A uniform ferroelectric layer is poled to $+P_r = 0.2\ \mathrm{C/m^2}$. At time zero, a constant reverse field is switched on inside it, and later it is switched off abruptly. The layer follows a quartic Landau model with energy density

$$G=-\tfrac12|\alpha|P^2+\tfrac14\beta P^4-EP,$$

with round parameters $|\alpha|=5\times10^{9}\ \mathrm{m/F}$ and $\beta=|\alpha|/P_r^2$. It slides downhill on $G$ against a damping coefficient $\rho$. The positive minimum vanishes at the reverse field $E_c=3.85\ \mathrm{MV/cm}$. **How long must the pulse last for the layer to stay reversed?**

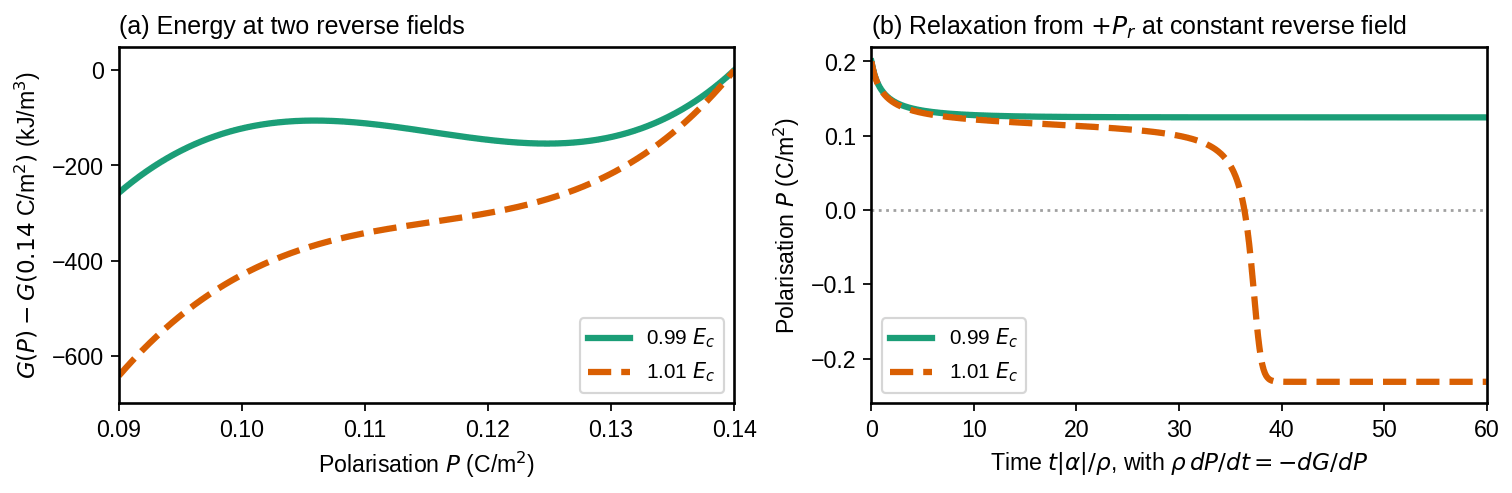

**1. Choose the finish line.**
After the pulse, $E=0$ and the energy is symmetric, with its maximum at $P=0$. A layer released at positive $P$ therefore returns to $+P_r$, and one released at negative $P$ goes to $-P_r$. The pulse must last until the layer crosses the dotted line in (b).

At $0.99\,E_c$ it never does. The layer comes to rest in the shallow valley of the solid curve in (a), at the polarisation where the solid curve in (b) levels off. Lengthening this pulse does not help.

**2. Find the slow stretch at $1.01\,E_c$.**
The dashed curve in (a) has no valley, but it has a shelf. Read its energies at $P=0.11$ and $0.12\ \mathrm{C/m^2}$. They differ by about $40\ \mathrm{kJ/m^3}$, so the mean slope is

$$\frac{dG}{dP}\approx\frac{4\times10^{4}\ \mathrm{J/m^3}}{0.01\ \mathrm{C/m^2}}=4\times10^{6}\ \mathrm{V/m}.$$

This is close to $0.01\,E_c=3.85\times10^{6}\ \mathrm{V/m}$, the excess of the applied field over $E_c$. On the shelf, the layer's internal restoring field cancels nearly everything else, so the excess alone drives the motion.

With the scaled time $\tau=t|\alpha|/\rho$, the speed is

$$\left|\frac{dP}{d\tau}\right|=\frac{1}{|\alpha|}\frac{dG}{dP}\approx\frac{4\times10^{6}}{5\times10^{9}}=8\times10^{-4}\ \mathrm{C/m^2}$$

per unit of $\tau$. Crossing this $0.01\ \mathrm{C/m^2}$ interval should take about 12 units. Mark the same two polarisations on the dashed curve in (b) and measure the time between them to check.

**3. Calculate the pulse length.**
Let the reverse field be $(1+\eta)E_c$ and write $P=P_r(1/\sqrt3+\delta)$, so that $\delta=0$ is the middle of the shelf. Without the cubic term in $\delta$, the equation of motion is

$$\frac{d\delta}{d\tau}=-\left(\frac{2\eta}{3\sqrt3}+\sqrt3\,\delta^2\right).$$

Integrating over all $\delta$ gives the passage time

$$\tau_{\rm pass}\approx\frac{\pi}{\sqrt{2\eta/3}}.$$

For $\eta=0.01$ this is 38.5. The actual journey begins at $\delta=0.42$ and reaches the finish line at $\delta=-0.58$. The two tails outside this range contribute about $1/(\sqrt3\times0.42)+1/(\sqrt3\times0.58)\approx2.4$ units, which must be subtracted. Compare the result with the dashed curve's crossing of the dotted line: the local expansion around the shelf accounts for almost the whole delay.

**4. Use the result.**
Suppose the $1.01\,E_c$ pulse ends at $\tau=30$. The dashed curve shows the layer still well above zero, so it climbs back to $+P_r$. The pulse has used up most of the required time and leaves no lasting reversal.

Close to $E_c$, the passage time scales as $\eta^{-1/2}$. Reducing the excess field from 1% to 0.25% doubles $\tau_{\rm pass}$ to 77. For pulses of fixed length, the smallest field that reverses this layer therefore lies above $E_c$, and approaches it only as the pulses become long.

**Answer.** At $1.01\,E_c$, the pulse must outlast the dashed curve's zero crossing; multiply that reading by $\rho/|\alpha|$ to obtain a time in seconds. This applies to a layer that reverses as a whole, without thermal agitation. A real film can nucleate reversed regions and switch below $E_c$, in which case this shelf need not set its delay.